\section*{Question: how far can strip damage raise the permittivity of a low-$k$ gap?}

I am modelling two metal lines separated by $s=100$~nm of dense organosilicate, for which I take $k_0=3.0$. Suppose that the resist strip and the residue clean leave a damaged layer on each sidewall, and that these layers absorb water, which raises their permittivity. If I average the permittivity over the volume of the gap, the result grows without limit as the permittivity of the layers grows. Is that the right average? Which parameter controls the answer in which regime, where are the crossovers, and what happens when the gap shrinks?

\section*{Answer}

Layers parallel to the metal faces act in series, so the quantity to average is $1/k$. As long as an intact core separates them, the effective permittivity has a ceiling fixed by the thickness and permittivity of that core.

\subsection*{Model and result}

Take two parallel conducting planes at $z=0$ and $z=s$, unbounded sideways, with a voltage $V$ between them. Each carries a damaged layer of thickness $d$ and relative permittivity $k_d$. The core has thickness $s-2d>0$ and relative permittivity $k_0$. The media are linear, isotropic, insulating and free of space charge, and $k_d>k_0$ unless stated otherwise. Define $k_{\mathrm{eff}}$ through the capacitance per area, $C/A=\varepsilon_0k_{\mathrm{eff}}/s$.

By Gauss's law the displacement $D$ is the same in all three layers and equals the charge per area on the positive plane. The field in a layer is $D/(\varepsilon_0k)$, so
\begin{equation}
V=\frac{D}{\varepsilon_0}\left[\frac{s-2d}{k_0}+\frac{2d}{k_d}\right].
\end{equation}
With $C/A=D/V$ this gives
\begin{equation}\label{eq:keff}
k_{\mathrm{eff}}=\frac{s}{(s-2d)/k_0+2d/k_d}<k_\infty\equiv\frac{k_0s}{s-2d}.
\end{equation}
The inequality holds because the term $2d/k_d$ is positive. Water enters this model through $k_d$, so at fixed $d$ no uptake can lift $k_{\mathrm{eff}}$ above $k_\infty$.

For numbers I assume $d=10$~nm, with $k_d=5$ as a reference case and $k_d=30$ as a wet case. These are model parameters, and the results that follow are the model's. The reference case gives $k_{\mathrm{eff}}=3.26$, the wet case gives 3.66, and the ceiling is $k_\infty=3.75$.

\subsection*{Dimensional analysis}

Scaling both lengths by a common factor leaves $k_{\mathrm{eff}}$ unchanged, and scaling both permittivities by a common factor multiplies it by that factor. The problem therefore reduces to one function of two ratios,
\begin{equation}
K=\frac{k_{\mathrm{eff}}}{k_0},\qquad f=\frac{2d}{s},\qquad r=\frac{k_d}{k_0}.
\end{equation}
Equation~\eqref{eq:keff} goes further and combines the two ratios into one:
\begin{equation}\label{eq:K}
K=\frac{1}{1-f+f/r}=\frac{1}{1-x},\qquad x=f\left(1-\frac1r\right)=\frac{\ell}{s},
\end{equation}
where $\ell=2d(1-k_0/k_d)$. The damaged gap has the capacitance of an intact gap narrowed by the length $\ell$, which is 8~nm in the reference case. The scaled ceiling is $K_\infty=1/(1-f)$, with $f=0.200$ here.

Since $D=\varepsilon_0k_0KV/s$, the fields in the core and in the damaged layers are
\begin{equation}\label{eq:fields}
E_0=K\,\frac{V}{s},\qquad E_d=\frac{K}{r}\,\frac{V}{s}.
\end{equation}
Damage thus raises the core field by the same factor as the capacitance.

Two further combinations serve as expansion parameters:
\begin{equation}
u=(1-f)(r-1),\qquad w=\frac{f}{(1-f)\,r}.
\end{equation}
By Eq.~\eqref{eq:fields}, $w$ is the voltage across the two damaged layers divided by that across the core. Rearranging Eq.~\eqref{eq:K} gives three equivalent forms,
\begin{equation}\label{eq:forms}
K=\frac{r}{1+u}=1+\frac{f(r-1)}{1+u}=\frac{K_\infty}{1+w}.
\end{equation}

\subsection*{Thin and thick damage}

For $f\ll1$, the parameter $x<f$ is small whatever the value of $r$. Splitting off the first terms of the geometric series,
\begin{equation}
K=1+x+\frac{x^2}{1-x}.
\end{equation}
To leading order the increase $k_{\mathrm{eff}}-k_0$ is $k_0\ell/s$, linear in $d$, and the leading correction to $K$ is $+x^2$. The full increase is $K-1=x/(1-x)$, so the linear term misses a fraction $x$ of it. In the reference case the linear estimate is $k_{\mathrm{eff}}\approx3.24$, which misses 8.0\% of the increase.

For $f\to1$ at fixed $r$, the parameter $u$ is small, and the first form in Eq.~\eqref{eq:forms} gives
\begin{equation}
k_{\mathrm{eff}}=k_d\left[1-u+\frac{u^2}{1+u}\right].
\end{equation}
The gap approaches the permittivity of the damaged material once $u\ll1$, that is, once the core is much thinner than $s/(r-1)$. At $u=1$ the core has that thickness and $k_{\mathrm{eff}}=k_d/2$. This crossover lies inside the range $0<f<1$ if $r>2$. With the wet-case permittivity, a core of 11.1~nm is enough to hold $k_{\mathrm{eff}}$ at half of $k_d$.

\subsection*{Weak and strong contrast}

For $r\to1$, the second form in Eq.~\eqref{eq:forms} expands as
\begin{equation}
K=1+f(r-1)-f(1-f)(r-1)^2+O\!\left((r-1)^3\right).
\end{equation}
The first two terms are your volume average, $K_{\mathrm{vol}}=1+f(r-1)$. It is correct to first order in the contrast, and at any contrast
\begin{equation}
\frac{K_{\mathrm{vol}}-1}{K-1}=1+u.
\end{equation}
It therefore overstates the increase by a factor of 1.53 in the reference case and 8.20 in the wet case, where it predicts a permittivity of 8.40 in place of 3.66.

For $r\to\infty$ at fixed $f<1$, the parameter $w$ is small, and the third form gives
\begin{equation}
k_{\mathrm{eff}}=k_\infty\left[1-w+\frac{w^2}{1+w}\right].
\end{equation}
The distance to the ceiling falls as $1/k_d$. The damaged layers carry a vanishing share of the voltage, and the core field tends to $V/(s-2d)$. In the wet case $w=0.0250$, and the first two terms give 3.656, against the full value 3.659.

\subsection*{Two different crossovers}

Dividing the increase by its limiting value $K_\infty-1=f/(1-f)$ gives one saturation curve for every $f$:
\begin{equation}\label{eq:sat}
\frac{k_{\mathrm{eff}}-k_0}{k_\infty-k_0}=\frac{u}{1+u},\qquad u=\frac{k_d-k_0}{k_\infty}.
\end{equation}
Half of the possible increase is reached at $u=1$, or
\begin{equation}
k_d=k_{1/2}\equiv k_0+k_\infty,
\end{equation}
and nine tenths at $k_d=k_0+9k_\infty$. For the assumed thickness these values are 6.75 and 36.75. The reference case lies below the half-way point and the wet case above it. For thin layers $k_{1/2}\to2k_0$, so doubling the permittivity of a thin layer already produces half of the largest effect it can have.

The increase $k_{\mathrm{eff}}-k_0$ follows the volume average at weak contrast, then bends away and levels off below $k_\infty-k_0=0.75$, while the volume average keeps rising. The figure shows both against $k_d-k_0$ on logarithmic axes, for $s=100$~nm, $d=10$~nm and $k_0=3.0$. The volume average crosses the ceiling exactly at $u=1$, where the series result has reached only half of its limiting increase.

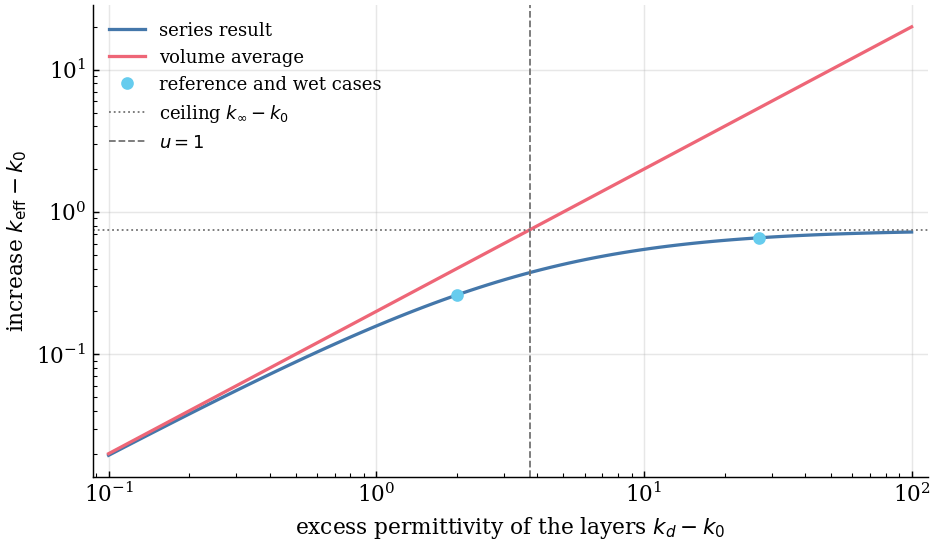

The second crossover is $w=1$, where the damaged layers and the core share the voltage equally. It lies at $r=f/(1-f)$, which exceeds 1 if and only if $f>1/2$. For the assumed thickness the core therefore carries most of the voltage at every $r>1$. The two criteria measure different things: in the reference case $k_{\mathrm{eff}}$ is already 87\% of the ceiling, while the increase is 35\% of its limit.

The parameter $w$ also decides the corner where $f\to1$ and $r\to\infty$ together. The ratio $K/K_\infty=1/(1+w)$ tends to 1 if $r\to\infty$ is taken first, and to 0 if $f\to1$ is taken first. For $w\gg1$,
\begin{equation}
K=\frac{r}{f}\left[1-\frac1w+O\!\left(w^{-2}\right)\right],
\end{equation}
so the damaged layers set the capacitance and the ceiling is far away.

The logarithmic sensitivities of the increase follow from Eqs.~\eqref{eq:K} and \eqref{eq:forms}:
\begin{equation}
\frac{\partial\ln(K-1)}{\partial\ln d}=K>1,\qquad
\frac{\partial\ln(K-1)}{\partial\ln(k_d-k_0)}=\frac{1}{1+u}<1.
\end{equation}
A small relative error in the thickness thus matters more than the same relative error in the excess permittivity. In the wet case the two sensitivities are 1.22 and 0.122.

The table gives $k_{\mathrm{eff}}$ for your gap at several assumed values of $d$ and $k_d$, together with the ceiling and the half-way permittivity.

\begin{center}
\begin{tabular}{cccccc}
\hline
$d$ (nm) & $k_d=5$ & $k_d=10$ & $k_d=30$ & $k_\infty$ & $k_{1/2}$ \\
\hline
2 & 3.05 & 3.09 & 3.11 & 3.12 & 6.12 \\
5 & 3.12 & 3.23 & 3.30 & 3.33 & 6.33 \\
10 & 3.26 & 3.49 & 3.66 & 3.75 & 6.75 \\
25 & 3.75 & 4.62 & 5.45 & 6 & 9 \\
40 & 4.41 & 6.82 & 10.7 & 15 & 18 \\
\hline
\end{tabular}
\end{center}

\subsection*{Shrinking the gap}

Suppose $d$ and $k_d$ do not depend on $s$. Then $\ell$ is constant and
\begin{equation}\label{eq:line}
\frac{k_0}{k_{\mathrm{eff}}}=1-\frac{\ell}{s},\qquad s>2d.
\end{equation}
Because $\ell<2d$, the pole at $s=\ell$ is never reached: the layers meet first, at $s=2d$, where $k_{\mathrm{eff}}=k_d$. Halving your gap raises the reference value from 3.26 to 3.57 and the ceiling from 3.75 to 5.

Let the allowed relative increase be $b$, so that $K\le1+b$, or $x\le b/(1+b)$. For $r>1+b$ this sets a smallest gap at given damage. Since $x<f$, it also gives a thickness that is safe for every $k_d$:
\begin{equation}
s_{\min}=\ell\,\frac{1+b}{b},\qquad d_{\mathrm{safe}}=\frac{s}{2}\,\frac{b}{1+b}.
\end{equation}
With an assumed $b=0.1$, the reference damage requires $s\ge88$~nm. In your gap, layers up to 4.55~nm thick meet the budget however much water they absorb.

Equation~\eqref{eq:line} also shows that capacitances measured at several gaps wider than $2d$ determine $\ell$ but cannot separate $d$ from $k_d$. Layers of half the reference thickness with $k_d=15$ give the same line as the reference case. What such data do establish is the lower bound $d>\ell/2$.

\subsection*{Removing the damaged layers}

Suppose a wet etch dissolves both layers before the metal is deposited, and the metal then fills the space they occupied. The remaining dielectric gives
\begin{equation}
\frac{C}{A}=\frac{\varepsilon_0k_0}{s-2d}=\frac{\varepsilon_0k_\infty}{s}.
\end{equation}
The material in the gap is now intact, but the capacitance equals the ceiling of the original gap. It exceeds the capacitance with the layers left in place by the factor $1+w$, an increase of 15\% in the reference case.

If instead the metal faces stay at separation $s$ and the layers are replaced by vacuum, Eq.~\eqref{eq:K} applies with $r=1/k_0$. It gives $k_{\mathrm{eff}}=k_0/[1+f(k_0-1)]=2.14$.

\subsection*{Conducting layers}

Let the wet layers also have a conductivity $\sigma$, with $\sigma$ and $k_d$ independent of frequency and the core still insulating. For quasi-static fields varying as $e^{-i\omega t}$, continuity of the total current replaces $r$ in Eq.~\eqref{eq:K} by $\hat r=r+i\sigma/(\varepsilon_0k_0\omega)$. Collecting terms, with $K$ still denoting the value at $\sigma=0$,
\begin{equation}
\hat K=K+\frac{\Delta}{1-i\omega\tau},\qquad \Delta=K_\infty-K,\qquad
\tau=\frac{\varepsilon_0}{\sigma}\left(k_d+\frac{fk_0}{1-f}\right).
\end{equation}
The new dimensionless group is $\omega\tau$, and the two regimes are
\begin{equation}
\hat K\simeq
\begin{cases}
K_\infty+i\Delta\,\omega\tau-\Delta\,(\omega\tau)^2, & \omega\tau\ll1,\\
K+i\Delta/(\omega\tau)+\Delta/(\omega\tau)^2, & \omega\tau\gg1.
\end{cases}
\end{equation}
At low frequency the layers act as extensions of the metal and the ceiling is approached for any $k_d$. It is not exceeded: $1/\hat r$ has a positive real part, so $|1-f+f/\hat r|>1-f$ and $|\hat K|<K_\infty$.

At the crossover $\omega\tau=1$ the imaginary part peaks at $\Delta/2$. An assumed $\sigma=0.001$~S/m in the reference case gives $\tau=50.9$~ns, a crossover frequency $1/(2\pi\tau)=3.13$~MHz, and a peak imaginary part of $k_{\mathrm{eff}}$ equal to 0.245.

\subsection*{Damage that bridges the gap}

The ceiling rests on the premise that every path from one metal face to the other crosses the core. To see its role, return to insulating layers and give the gap a finite height, with zero normal displacement at its top and bottom. Let the top fraction $\eta$ of that height be damaged across the whole gap, and call the scaled effective permittivity $K_{\mathrm{br}}$.

By Dirichlet's principle, $CV^2$ is the minimum of $\varepsilon_0\int k\,|\nabla\phi|^2$, taken over the volume, among potentials $\phi$ with the prescribed values on the metal. Dropping the vertical derivative cannot raise this minimum. Each horizontal slice can then be minimised separately and gives its own series result, so
\begin{equation}
K_{\mathrm{br}}\ge(1-\eta)K+\eta r.
\end{equation}
The right-hand side grows without limit as $r$ grows. Setting it equal to $K_\infty$ gives $r(r-1)=f/[\eta(1-f)^2]$, so a sufficient condition for exceeding the planar ceiling is
\begin{equation}
r>\frac12+\sqrt{\frac14+\frac{f}{\eta(1-f)^2}}.
\end{equation}
For a thin bridge this threshold scales as $\eta^{-1/2}$. With the assumed sidewall thickness and an assumed $\eta=0.05$, it corresponds to $k_d>9.15$. In the wet case the bridged gap has an effective permittivity of at least 4.98, whereas the sidewall layers by themselves cannot raise it above 3.75.